# Scattering-matrix recursion and the instability of transfer matrices

## 1. Premises and conventions

- Plane layers, normal along $z$, linear, isotropic, local, nonmagnetic, without gain. Layer $j$ has relative permittivity $\varepsilon_j$.
- Fields vary as $e^{i(k_x x-\omega t)}$ with real $k_x$, the same in every layer. Vacuum wavenumber $k_0=\omega/c$.
- Normal wavenumber $k_j=\sqrt{\varepsilon_j k_0^2-k_x^2}$, on the branch $\mathrm{Im}\,k_j\ge 0$, with $k_j>0$ if it is real. The case $k_j=0$ is excluded.
- $u$ is the field component along $y$: $H_y$ for p polarization, $E_y$ for s polarization.

In a layer,
$$u(z)=a\,e^{ik_jz}+b\,e^{-ik_jz}.$$
The $a$ wave is called forward, the $b$ wave backward. If $\mathrm{Im}\,k_j>0$, the forward wave decays towards $+z$ and the backward wave decays towards $-z$.

**Continuity.** For p polarization, Maxwell's equations give $E_x=\partial_zH_y/(i\omega\varepsilon_0\varepsilon_j)$. Tangential fields are continuous, so $u$ and $\varepsilon_j^{-1}\partial_zu$ are continuous. For s polarization, $H_x\propto\partial_zE_y$, so $u$ and $\partial_zu$ are continuous. Both cases read: $a+b$ and $q_j(a-b)$ are continuous, where
$$q_j=k_j/\varepsilon_j\ \text{(p)},\qquad q_j=k_j\ \text{(s)}.$$

## 2. Scattering amplitudes of the elements

A stack has a left and a right reference plane, with amplitudes $(a_L,b_L)$ and $(a_R,b_R)$ there. Incoming are $a_L$ and $b_R$; outgoing are $b_L$ and $a_R$. Define
$$b_L=r\,a_L+t'\,b_R,\qquad a_R=t\,a_L+r'\,b_R. \tag{1}$$
Unprimed amplitudes belong to incidence from the left, primed ones to incidence from the right.

**Interface $i\to j$.** For unit incidence from the left, continuity gives $1+r=t$ and $q_i(1-r)=q_jt$. Hence, for $q_i+q_j\neq0$,
$$r_{ij}=\frac{q_i-q_j}{q_i+q_j},\qquad t_{ij}=\frac{2q_i}{q_i+q_j}. \tag{2}$$
Exchanging the indices gives $r'=r_{ji}=-r_{ij}$ and $t'=t_{ji}$. Multiplication gives
$$t_{ij}t_{ji}=\frac{4q_iq_j}{(q_i+q_j)^2}=1-r_{ij}^2. \tag{3}$$

**Homogeneous layer, thickness $d$.** Nothing is reflected, and each wave acquires the same factor in its own direction:
$$r=r'=0,\qquad t=t'=X=e^{ikd},\qquad |X|=e^{-\mathrm{Im}(k)\,d}\le1. \tag{4}$$

## 3. The star product

Let stack $A$ lie to the left of stack $B$. They share a reference plane in one medium, with amplitudes $(a_M,b_M)$. Equation (1) for each stack reads
$$b_L=r_Aa_L+t_A'b_M,\qquad a_M=t_Aa_L+r_A'b_M,$$
$$b_M=r_Ba_M+t_B'b_R,\qquad a_R=t_Ba_M+r_B'b_R.$$

Insert the third relation into the second:
$$(1-r_A'r_B)\,a_M=t_Aa_L+r_A't_B'b_R.$$
Write $D=1-r_A'r_B$ and assume $D\ne0$. Then
$$a_M=\frac{t_Aa_L+r_A't_B'b_R}{D}.$$
The third relation now gives
$$b_M=\frac{r_Bt_Aa_L+(r_Br_A'+D)\,t_B'b_R}{D}=\frac{r_Bt_Aa_L+t_B'b_R}{D}.$$
Inserting $a_M$ and $b_M$ into the first and fourth relations, and reading off the coefficients of $a_L$ and $b_R$, yields the Redheffer star product:
$$r=r_A+\frac{t_A'r_Bt_A}{D},\qquad t=\frac{t_Bt_A}{D},$$
$$r'=r_B'+\frac{t_Br_A't_B'}{D},\qquad t'=\frac{t_A't_B'}{D}. \tag{5}$$

## 4. Recursion through a stack

Let $A$ be the stack built so far, ending in medium $j$. Append the layer $j$ with factor $X$.

*Step 1: layer.* In (5), $r_B=r_B'=0$ and $t_B=t_B'=X$, so $D=1$ and
$$r_A\to r_A,\quad t_A\to Xt_A,\quad t_A'\to Xt_A',\quad r_A'\to X^2r_A'.$$

*Step 2: interface.* Append the interface $j\to j+1$, with $\rho=r_{j,j+1}$, $\tau=t_{j,j+1}$, $\tau'=t_{j+1,j}$. With $D=1-X^2r_A'\rho$,
$$r=r_A+\frac{t_A't_A\rho X^2}{D},\qquad t=\frac{\tau Xt_A}{D},$$
$$r'=-\rho+\frac{\tau\tau'X^2r_A'}{D},\qquad t'=\frac{\tau'Xt_A'}{D}. \tag{6}$$

The recursion starts with the first interface. Exponentials enter through $X$ and $X^2$, and $|X|\le1$ by (4). No growing exponential appears.

**Propagation of errors.** Differentiate (6), using $D+X^2r_A'\rho=1$:
$$\frac{\partial r'}{\partial r_A'}=\frac{\tau\tau'X^2}{D^2}. \tag{7}$$
To first order, an error of the earlier $r_A'$ is therefore multiplied by $\tau\tau'X^2/D^2$, whose numerator contains $X^2$, not $X^{-2}$.

The transmissions are formed by products and quotients, whose relative errors add to first order. If $D$ has absolute error $\eta$ and $|X^2r_A'\rho|\le\tfrac12$, then $|D|\ge\tfrac12$, and the relative error of $D$ is at most $2\eta$. A relative error $\delta$ of the exponent changes $X$ by the relative amount $ikd\,\delta$ to first order. This grows linearly with $d$, not exponentially.

## 5. The transfer matrix

Define $M$ by
$$\begin{pmatrix}a_L\\b_L\end{pmatrix}=M\begin{pmatrix}a_R\\b_R\end{pmatrix}.$$
For $t\neq0$, the second relation of (1) gives $a_L=(a_R-r'b_R)/t$. Inserting this into the first gives
$$M=\frac1t\begin{pmatrix}1&-r'\\ r&tt'-rr'\end{pmatrix},\qquad \det M=\frac{t'}{t}. \tag{8}$$
Adjoining stacks multiply, $M=M_AM_B$, because the amplitudes in the shared plane are the same. In exact arithmetic this product is equivalent to (5).

For a layer, (4) and (8) give
$$P=\begin{pmatrix}X^{-1}&0\\0&X\end{pmatrix}.$$
Its singular values are $e^{\kappa d}$ and $e^{-\kappa d}$, with $\kappa=\mathrm{Im}\,k$. The condition number, meaning the ratio of the largest to the smallest singular value, is
$$\mathrm{cond}\,P=e^{2\kappa d}. \tag{9}$$

## 6. Loss of the decaying solution

Take a purely evanescent layer, $k=i\kappa$, and use the field variables $u$ and $w=u'/\kappa$. From $u''=\kappa^2u$,
$$\begin{pmatrix}u(d)\\w(d)\end{pmatrix}=\begin{pmatrix}\cosh\kappa d&\sinh\kappa d\\ \sinh\kappa d&\cosh\kappa d\end{pmatrix}\begin{pmatrix}u(0)\\w(0)\end{pmatrix}.$$
This symmetric matrix has eigenvalues $e^{\pm\kappa d}$, so its condition number is again $e^{2\kappa d}$.

The decaying solution starts with $u(0)=1$, $w(0)=-1$. Its value at $d$ is
$$u(d)=\cosh\kappa d-\sinh\kappa d=e^{-\kappa d}.$$
Let the stored matrix elements carry relative errors $\delta_1,\delta_2$ with $|\delta_{1,2}|\le\epsilon$. The error of $u(d)$ is $\delta_1\cosh\kappa d-\delta_2\sinh\kappa d$. Its largest possible magnitude is $\epsilon(\cosh\kappa d+\sinh\kappa d)=\epsilon e^{\kappa d}$. Relative to the true value,
$$\left|\frac{\delta u}{u}\right|_{\max}=\epsilon\,e^{2\kappa d}. \tag{10}$$

Call the decaying solution lost when this bound exceeds 1:
$$2\kappa d>\ln(1/\epsilon). \tag{11}$$
Double precision has machine epsilon $\epsilon=2^{-52}$, the distance from 1 to the next larger number. Then $\ln(1/\epsilon)=52\ln2$, which is 36.0.

## 7. Which stack amplitudes are lost

**Transmission from the right.** By (8), $t'=\det M/M_{11}$, and $\det M=M_{11}M_{22}-M_{12}M_{21}$ is a difference. The ratio of its second product to the result is
$$\frac{M_{12}M_{21}}{\det M}=-\frac{rr'}{tt'}.$$
A relative error $\delta$ of that product thus gives $t'$ a relative error of magnitude $G|\delta|$, with
$$G=\left|\frac{rr'}{tt'}\right|. \tag{12}$$

**Marching through the stack.** Start at the left with $a_L=1$ and $b_L=r(1+\delta)$; without error, $b_R=0$ and $a_R=t$. Equation (1) gives $b_R=(b_L-ra_L)/t'=r\delta/t'$, hence
$$a_R=t+\frac{rr'\delta}{t'}.$$
The relative error is again $G|\delta|$.

**One gap, medium 2 between half-spaces 1 and 3.** Starting from $r_A=r_{12}$, $r_A'=-r_{12}$, the recursion (6) with (3) gives
$$r=\frac{r_{12}+r_{23}X^2}{D},\quad r'=-\frac{r_{23}+r_{12}X^2}{D},\quad t=\frac{t_{12}t_{23}X}{D},\quad t'=\frac{t_{21}t_{32}X}{D}, \tag{13}$$
where $D=1+r_{12}r_{23}X^2$. Insert this into (12) and use (3):
$$G=\left|\frac{(r_{12}+r_{23}X^2)(r_{23}+r_{12}X^2)}{(1-r_{12}^2)(1-r_{23}^2)\,X^2}\right|.$$
For $X\to0$ and $r_{12}r_{23}\neq0$,
$$G\to C\,e^{2\kappa d},\qquad C=\left|\frac{r_{12}r_{23}}{(1-r_{12}^2)(1-r_{23}^2)}\right|. \tag{14}$$
The interfaces contribute the factor $C$. The condition $\epsilon G>1$ becomes
$$2\kappa d>\ln(1/\epsilon)+\ln(1/C). \tag{15}$$

**Reflection from the left.** The quotient $r=M_{21}/M_{11}$ contains no such difference of large products. What can disappear is the trace of medium 3. By (6) it is the separate addend
$$\Delta r=r-r_{12}=\frac{(1-r_{12}^2)\,r_{23}X^2}{D}. \tag{16}$$
The star product forms $\Delta r$ before adding it to $r_{12}$. Subtracting $r_{12}$ from a stored $r$ cannot recover it once $|\Delta r|$ is below the rounding error of $r$.

## 8. Illustration: an Otto gap above a metal layer

A prism (medium 1), an air gap (medium 2) and a metal wiring layer treated as a half-space (medium 3) form an Otto geometry. The light is p polarized, with vacuum wavelength 633 nm, and the gap is 10 µm wide.

The model parameters are assumed: prism index 1.5, gap permittivity 1, metal permittivity with real part −12 and imaginary part 1.2, and $k_x/k_0=$ 1.06. The angle of incidence in the prism, $\arcsin(k_x/(n_1k_0))$, is 45.0°.

**Exponent.** Since $k_x>k_0\sqrt{\varepsilon_2}$, the gap wave is evanescent:
$$\kappa=\sqrt{k_x^2-\varepsilon_2k_0^2}.$$
This is 3.49 µm⁻¹, so $2\kappa d$ is 69.8. It exceeds $\ln(1/\epsilon)$, and by (11) the decaying solution is lost. The gap width at which (11) sets in is 5.16 µm.

**Interfaces.** Equation (2) gives $|r_{12}|=$ 1.00 and $|r_{23}|=$ 12.2. From (14), $C$ is 0.0430. As $C<1$, condition (15) sets in at a larger gap, 5.62 µm, which the given gap also exceeds.

Conditions (11) and (15) ask when the relative errors $\epsilon e^{2\kappa d}$ and $\epsilon G$ exceed 1; both are plotted against the gap width $d$, together with the relative change $\kappa d\,\epsilon$ of $X$ for an exponent error $\epsilon$, at the fixed wavelength 633 nm, $k_x/k_0=$ 1.06 and the permittivities above. The first two curves rise exponentially, offset by the interface factor $C$, and cross 1 at 5.16 µm and 5.62 µm. The change of $X$, which enters the star product, grows only linearly and stays far below 1 over the whole range.

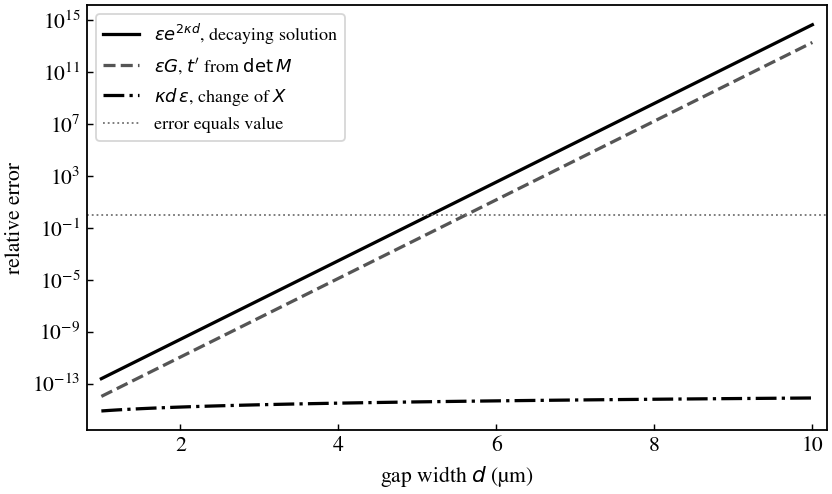

| Quantity | Value |
|---|---|
| condition number $e^{2\kappa d}$ | 2.05 × 10³⁰ |
| error factor $G$ of the stack | 8.81 × 10²⁸ |
| $\epsilon G$, relative error of $t'$ from $\det M$ for $\lvert\delta\rvert=\epsilon$ | 1.96 × 10¹³ |
| $\lvert t'\rvert$ from the star product | 9.40 × 10⁻¹⁵ |
| relative change of $X$ for an exponent error $\epsilon$, $\kappa d\,\epsilon$ | 7.75 × 10⁻¹⁵ |
| $\lvert\Delta r\rvert$ from (16) | 1.14 × 10⁻²⁹ |

In the transfer matrix, a relative error $\epsilon$ in $M_{12}M_{21}$ produces an error of $t'$ larger than $t'$ itself. In the star product, $|r_{12}r_{23}X^2|$ is below $\tfrac12$, so the bound on the error of $D$ from Section 4 applies, and $t'$ follows from products and one quotient. The metal's contribution $|\Delta r|$ is smaller than $\epsilon|r_{12}|$; the recursion still delivers it as a separate number.